# Flare compensation by a truncated Neumann series

**Conventions.** $J(\mathbf x)$ is the aerial image without flare, $T(\mathbf x)$ the target image, both real, bounded and continuous on the wafer plane. Intensities are divided by the clear-field intensity and so have no unit. A fraction $F$ of the light, $0<F<1$, is scattered with a position-independent kernel $P\ge 0$ of unit integral. Define

$$(Kf)(\mathbf x)=(P*f)(\mathbf x)=\int P(\mathbf x-\mathbf y)\,f(\mathbf y)\,d^2y,\qquad A f=(1-F)f+F\,Kf .$$

$AJ$ is the image with flare, and compensation means solving $AJ=T$. The size of a function is $\|f\|=\sup_{\mathbf x}|f(\mathbf x)|$, which equals $\max|f|$ when the maximum is attained. The ratio

$$r=\frac{F}{1-F}$$

is used throughout. Powers $K^m$ denote $m$ successive convolutions with $P$, and $K^0f=f$.

---

## Problem 1. What one convolution can do

Show that (a) $\|K^mf\|\le\|f\|$ for every $m\ge 0$, (b) $K$ leaves constants unchanged, and (c) $f\ge 0$ implies $K^mf\ge 0$.

### Solution

(a) Since $P\ge 0$, the modulus can be taken inside the integral without changing $P$:

$$|(Kf)(\mathbf x)|\le\int P(\mathbf x-\mathbf y)\,|f(\mathbf y)|\,d^2y\le\|f\|\int P(\mathbf x-\mathbf y)\,d^2y=\|f\| .$$

The right side does not depend on $\mathbf x$, so $\|Kf\|\le\|f\|$. Applying this $m$ times gives the claim.

(b) For $f=f_0$ constant, $Kf=f_0\int P\,d^2y=f_0$. Hence equality holds in (a) for constants.

(c) The integrand $P(\mathbf x-\mathbf y)f(\mathbf y)$ is nonnegative when $f\ge 0$, so $Kf\ge 0$. Repetition gives $K^mf\ge 0$.

---

## Problem 2. From the equation to the series

Rewrite $AJ=T$ as a fixed-point equation and iterate it from $J_0=T/(1-F)$. Find $J_n$ in closed form.

### Solution

Moving the scattered part to the right and dividing by $1-F$ gives

$$J=\frac{T-F\,KJ}{1-F}.$$

The iteration is therefore

$$J_{n+1}=\frac{T}{1-F}-r\,KJ_n,\qquad J_0=\frac{T}{1-F}.$$

The first step yields $J_1=(T-r\,KT)/(1-F)$. The general form is

$$\boxed{J_n=\frac{1}{1-F}\sum_{k=0}^{n}(-r)^kK^kT}$$

and follows by induction. It holds for $n=0$. If it holds for $n$, then

$$J_{n+1}=\frac{T}{1-F}+\frac{1}{1-F}\sum_{k=0}^{n}(-r)^{k+1}K^{k+1}T=\frac{1}{1-F}\sum_{k=0}^{n+1}(-r)^kK^kT .$$

The index $n$ thus counts the convolutions needed: $J_n$ takes $n$ of them.

---

## Problem 3. The image error left by truncation

Let $E_n=AJ_n-T$ be the image error when $J_n$ is used in place of $J$. Find $E_n$ and bound its size. Express the next correction $J_{n+1}-J_n$ through $E_n$.

### Solution

Factor the operator as $Af=(1-F)(f+r\,Kf)$. Acting on $J_n$, the factor $1-F$ cancels:

$$AJ_n=\sum_{k=0}^{n}(-r)^kK^kT+r\sum_{k=0}^{n}(-r)^kK^{k+1}T .$$

Since $r(-r)^k=-(-r)^{k+1}$, the second sum equals $-\sum_{k=1}^{n+1}(-r)^kK^kT$. All terms with $1\le k\le n$ cancel, and what remains is

$$AJ_n=T-(-r)^{n+1}K^{n+1}T .$$

Hence

$$E_n=(-1)^n\,r^{n+1}K^{n+1}T .$$

Problem 1(a) now gives the error bound:

$$\boxed{\|AJ_n-T\|\le\left(\frac{F}{1-F}\right)^{n+1}\|T\|}$$

For $T\ge 0$, Problem 1(c) fixes the sign as well: the image is nowhere below the target for even $n$, and nowhere above it for odd $n$.

The next correction is the term $k=n+1$ of the series,

$$J_{n+1}-J_n=\frac{(-r)^{n+1}K^{n+1}T}{1-F}=-\frac{E_n}{1-F}.$$

One more order therefore amounts to computing the image error and subtracting it, divided by $1-F$.

---

## Problem 4. Convergence and the threshold

(a) Show that for $F<1/2$ the series converges uniformly to the unique bounded solution $J$, and bound $\|J-J_n\|$. (b) Show that neither the factor $r^{n+1}$ in the image bound nor the condition $F<1/2$ can be improved if all bounded targets are admitted.

### Solution

(a) The inequality $r<1$ means $F<1-F$, that is, $F<1/2$. The $k$-th term of $J_n$ has size at most $r^k\|T\|/(1-F)$. These bounds form a convergent geometric series, so $J_n$ converges uniformly to a bounded continuous function $J$. By Problem 1(a), $\|AJ-AJ_n\|\le\|J-J_n\|\to 0$, while $AJ_n\to T$ by Problem 3. Hence $AJ=T$.

If two bounded solutions differ by $D$, then $AD=0$, so $D=-r\,KD$ and $\|D\|\le r\|D\|$. With $r<1$ this forces $D=0$, so the solution is unique.

The omitted terms give

$$\|J-J_n\|\le\frac{\|T\|}{1-F}\sum_{k=n+1}^{\infty}r^k=\frac{\|T\|}{1-F}\,\frac{r^{n+1}}{1-r}=\frac{r^{n+1}}{1-2F}\,\|T\| ,$$

where $(1-F)(1-r)=1-2F$ was used. The error of the compensated pattern thus has a larger bound than the error of the image, by the factor $1/(1-2F)$.

(b) Take a constant target $T=T_0\neq 0$. Problem 1(b) gives $K^{n+1}T=T_0$, so

$$\|E_n\|=r^{n+1}|T_0| .$$

The image bound is attained at every order and cannot be lowered for all targets at once. For the same target,

$$J_n=\frac{T_0}{1-F}\sum_{k=0}^{n}(-r)^k=T_0\left[1-(-r)^{n+1}\right],$$

because $(1-F)(1+r)=1$. For $1/2\le F<1$ one has $r\ge 1$, and $J_n$ does not converge. The equation still has the solution $J=T_0$ there, so it is the series that fails, not the equation.

---

## Problem 5. When is the compensated image nonnegative?

An intensity cannot be negative. Let $T\ge 0$. Show that

$$\inf T\ge r\,\sup T$$

is sufficient for $J_n\ge 0$ at every order. Show also what $J_1$ does at a point where $T=0$ but $P*T>0$.

### Solution

Group the terms of the series in pairs $k=2j$ and $k=2j+1$:

$$(-r)^{2j}K^{2j}T+(-r)^{2j+1}K^{2j+1}T=r^{2j}K^{2j}\,(T-r\,KT).$$

Since $KT\le\sup T$, the condition gives $T-r\,KT\ge\inf T-r\sup T\ge 0$. By Problem 1(c) every pair is then nonnegative.

For odd $n$ the sum consists of complete pairs. For even $n$ one term $r^nK^nT\ge 0$ is left over. In both cases $J_n\ge 0$. For $F<1/2$ the limit $J$ is nonnegative too.

At a point with $T=0$ and $P*T>0$,

$$J_1=-\frac{r\,(P*T)}{1-F}<0 .$$

There the first-order compensation demands a negative intensity. The error bound of Problem 3 remains true as mathematics, but this $J_1$ is not a physical image. The target therefore needs a background level, and the condition above states a sufficient one.

---

## Problem 6. A periodic target and a Gaussian kernel

Let

$$T(x)=a+b\cos\frac{2\pi x}{\Lambda},\quad a\ge b>0,\qquad P(\mathbf x)=\frac{1}{2\pi\sigma^2}\exp\left(-\frac{|\mathbf x|^2}{2\sigma^2}\right).$$

Find $J_n$, the exact $J$ and $\|E_n\|$.

### Solution

The integral over the direction along which $T$ is constant gives 1. The other integral gives

$$K\cos\frac{2\pi x}{\Lambda}=g\cos\frac{2\pi x}{\Lambda},\qquad g=\int_{-\infty}^{\infty}\frac{e^{-u^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\cos\frac{2\pi u}{\Lambda}\,du=e^{-2\pi^2\sigma^2/\Lambda^2}.$$

The sine part of the shifted cosine vanishes by symmetry. The constant and the cosine can now be treated separately, with $K$ replaced by 1 and by $g$. Summing the two geometric series, with $(1-F)(1+rg)=1-F+Fg$, gives

$$J_n(x)=a\left[1-(-r)^{n+1}\right]+\frac{b\left[1-(-rg)^{n+1}\right]}{1-F+Fg}\cos\frac{2\pi x}{\Lambda}.$$

For $F<1/2$ both bracketed powers vanish as $n\to\infty$, so

$$J(x)=a+\frac{b}{1-F+Fg}\cos\frac{2\pi x}{\Lambda}.$$

The compensation keeps the mean and raises the modulation, since $1-F+Fg<1$. From Problem 3,

$$E_n(x)=(-1)^nr^{n+1}\left[a+b\,g^{n+1}\cos\frac{2\pi x}{\Lambda}\right].$$

The bracket is largest in modulus at $x=0$, so

$$\|E_n\|=r^{n+1}\left(a+b\,g^{n+1}\right)<r^{n+1}(a+b)=r^{n+1}\|T\| .$$

The cosine part of the error is damped by $g$ at each order, while the constant part is not. The constant part is what keeps the error near the general bound.

---

## Problem 7. Application to a 193 nm scanner

A scanner of wavelength $\lambda$ = 193 nm and numerical aperture 1.35 has the flare fraction $F$ = 0.01. The image error must not exceed the fraction $\tau$ = 0.0001 of $\|T\|$.

(a) Find the lowest order $n$ that guarantees this for every bounded target and every kernel $P$ of the stated kind.

(b) Apply the result to the target of Problem 6 with $a$ = 0.55, $b$ = 0.45 and $\Lambda$ = 4000 nm. The kernel is a model: a Gaussian with the assumed width $\sigma$ = 500 nm. Check that the compensated image is nonnegative and lies within the passband of the lens.

### Solution

**(a) Order required.** The ratio is $r$ = 0.01010, which is below 1, so the series converges. The requirement $r^{n+1}\le\tau$ becomes, after taking logarithms and dividing by the negative number $\ln r$,

$$n+1\ge\frac{\ln\tau}{\ln r}.$$

The right side is 2.004. The lowest integer order is therefore $n$ = 2.

One order less does not suffice as a guarantee. The bound for $n=1$ is $r^2$ = 1.020 × 10⁻⁴, which exceeds $\tau$, and by Problem 4(b) a constant target attains it. Replacing $r$ by $F$ would give $F^2$ = 1.000 × 10⁻⁴ and would wrongly accept $n=1$. The factor $1/(1-F)$ thus decides the order here.

How much flare can each order compensate within the tolerance? The plot shows the guaranteed bound $r^{n+1}$, in units of $\|T\|$, against $F$ for $n=0$ to 3, with the tolerance fixed at $\tau$ = 0.0001. The curve for $n=1$ crosses the tolerance just below the scanner's $F$ = 0.01, the curve for $n=2$ only at $F$ = 0.0444, and all four meet at $F=1/2$, where a higher order no longer lowers the bound.

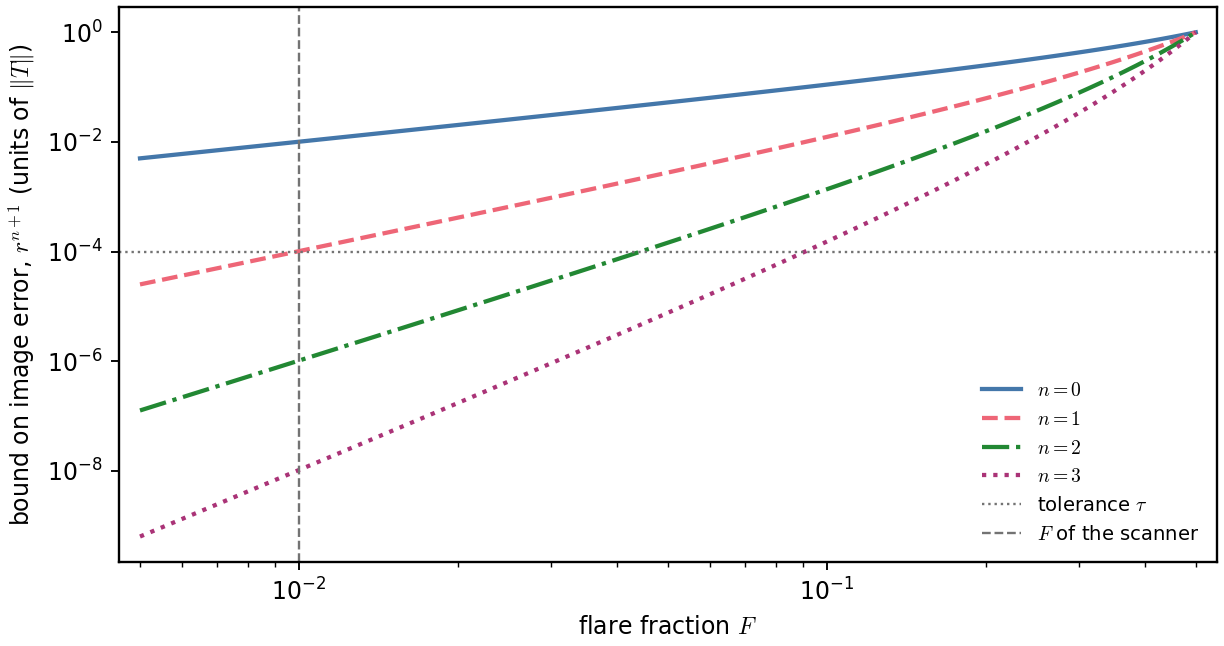

**(b) The periodic target.** The kernel factor is $g$ = 0.735, and $\|T\|=a+b$ = 1. The formulas of Problems 3, 4 and 6 give the following values.

| $n$ | Bound on image error, $r^{n+1}\Vert T\Vert$ | Image error of this target, $\Vert E_n\Vert$ | Bound on $\Vert J-J_n\Vert$ |
|---|---|---|---|
| 0 | 0.0101 | 0.00889 | 0.0103 |
| 1 | 1.02 × 10⁻⁴ | 8.09 × 10⁻⁵ | 1.04 × 10⁻⁴ |
| 2 | 1.03 × 10⁻⁶ | 7.51 × 10⁻⁷ | 1.05 × 10⁻⁶ |
| 3 | 1.04 × 10⁻⁸ | 7.09 × 10⁻⁹ | 1.06 × 10⁻⁸ |

For this target and this model kernel, $n=1$ already meets the tolerance. The guarantee of part (a) asks for one order more because it covers constant targets too.

The row $n=0$ deserves a comparison with no compensation at all. Setting $J=T$ leaves the error

$$AT-T=F(KT-T)=-F\,b\,(1-g)\cos\frac{2\pi x}{\Lambda},$$

whose size is 0.00119. This is smaller than $\|E_0\|$. The choice $J_0=T/(1-F)$ raises the exposure to replace the scattered light but does not yet subtract the light that arrives by scattering. That subtraction begins with $n=1$.

**The compensated image.** At the guaranteed order,

$$J_2(x)=c_0+c_1\cos\frac{2\pi x}{\Lambda},$$

with $c_0$ = 0.5500006 and $c_1$ = 0.4511976. Inserting it into the flare equation at $x=0$ gives

$$E_2(0)=c_0+(1-F+Fg)\,c_1-(a+b)=r^3(a+b\,g^3),$$

which is the entry 7.51 × 10⁻⁷ of the table.

**Nonnegativity.** The lowest target intensity is $a-b$ = 0.100. It exceeds $r\|T\|$ = 0.0101, so Problem 5 ensures $J_n\ge 0$ at every order. The minimum of $J_2$ is $c_0-c_1$ = 0.0988, which is positive.

**Passband.** A pupil of numerical aperture $\mathrm{NA}$ passes amplitude frequencies up to $\mathrm{NA}/\lambda$ in modulus. An intensity contains differences of two such frequencies, so its periods are no shorter than $\lambda/(2\,\mathrm{NA})$ = 71.5 nm. The period $\Lambda$ is longer. Convolution with $P$ rescales the Fourier components of $T$ and adds no new ones, so $J_2$ contains the same period and satisfies the same limit.

**Result.** With $F$ = 0.01, the order $n$ = 2 guarantees an image error of at most 1.03 × 10⁻⁶ of $\|T\|$. The wavelength enters through the passband; the error bound itself depends on $F$, $n$ and $\|T\|$ alone.